# Centroid errors in nodeless and noded bands

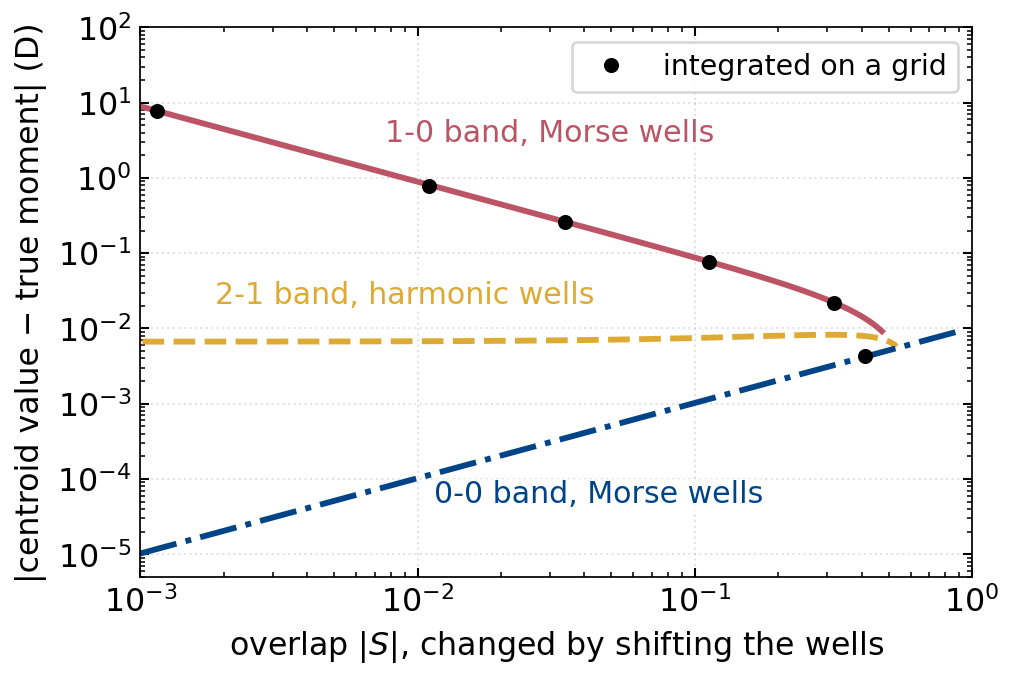

The 0-0 band is the familiar limit for the r-centroid approximation: $\chi'\chi''$ keeps one sign, and the centroid $\bar r$ is a true mean position. Bands with a node in $\chi'\chi''$ obey the same error law, but respond differently to a loss of overlap. The model here has one-dimensional wells and a transition moment with quadratic coefficient $m_2 = 5$ D/Å².

**What carries over.** For any pair of states with overlap $S \neq 0$, the centroid value minus the true moment is

$$E = -m_2\kappa S = m_2\left(\frac{X^2}{S} - Q\right),$$

where $X$ and $Q$ are the integrals of $\chi'\chi''$ times $x$ and $x^2$, with $x$ measured from a fixed origin, and $\kappa = Q/S - (X/S)^2$.

**What changes.** Follow each line towards small $|S|$. Along the dash-dotted line, $\kappa$ is a genuine variance that shifting the wells leaves unchanged, so error and overlap shrink together. The dashed line levels off because $X$ vanishes with $S$ while $Q$ survives; its plateau is $m_2|Q|$. On the solid line $X$ survives, and the error grows as $1/|S|$.

That last branch can be read backwards. Take the solid line's height at $|S| = 10^{-2}$, multiply by $|S|$, divide by $m_2$ and take the root: $|X| \approx 0.04$ Å. This is the first moment left in the band when its overlap is zero, and it carries the intensity due to a linear term in the transition moment. The error itself is formal at the far left, where $\bar r$ lies tens of ångströms outside the molecule.

**A new case: the 1-0 band of equal harmonic wells.** Let the wells be displaced by $d$ in units of the oscillator length $\ell$. The product $\chi'\chi''$ is proportional to $(x - d/2)e^{-x^2}$, with $x$ also in units of $\ell$, which gives

$$|S| = \frac{d}{\sqrt2}\,e^{-d^2/4}, \qquad \kappa = \ell^2\left(\frac12 - \frac1{d^2}\right).$$

The overlap can now be lost in two ways:

- **Wells brought together, $d \to 0$:** $|E| \to m_2\ell^2/(2|S|)$.
- **Wells pulled apart, $d \to \infty$:** $|E| \to m_2\ell^2|S|/2$.

With the dashed curve's $\ell^2 = 0.00363$ Å², both prefactors are 0.0091 D. Draw the two limits on the figure: the first runs almost along the solid line, the second just below the dash-dotted one. At $|S| = 10^{-2}$, the same band with the same overlap can thus have errors about four decades apart.

The two branches are separated by $d = \sqrt2$, where $\kappa = 0$ and the quadratic moment is reproduced exactly. For this band, that is also where $|S|$ is largest.

To place another band, find what survives as $S \to 0$: $X$ gives the rising error, $Q$ alone the plateau, and neither, with $\kappa$ finite, the harmless fall.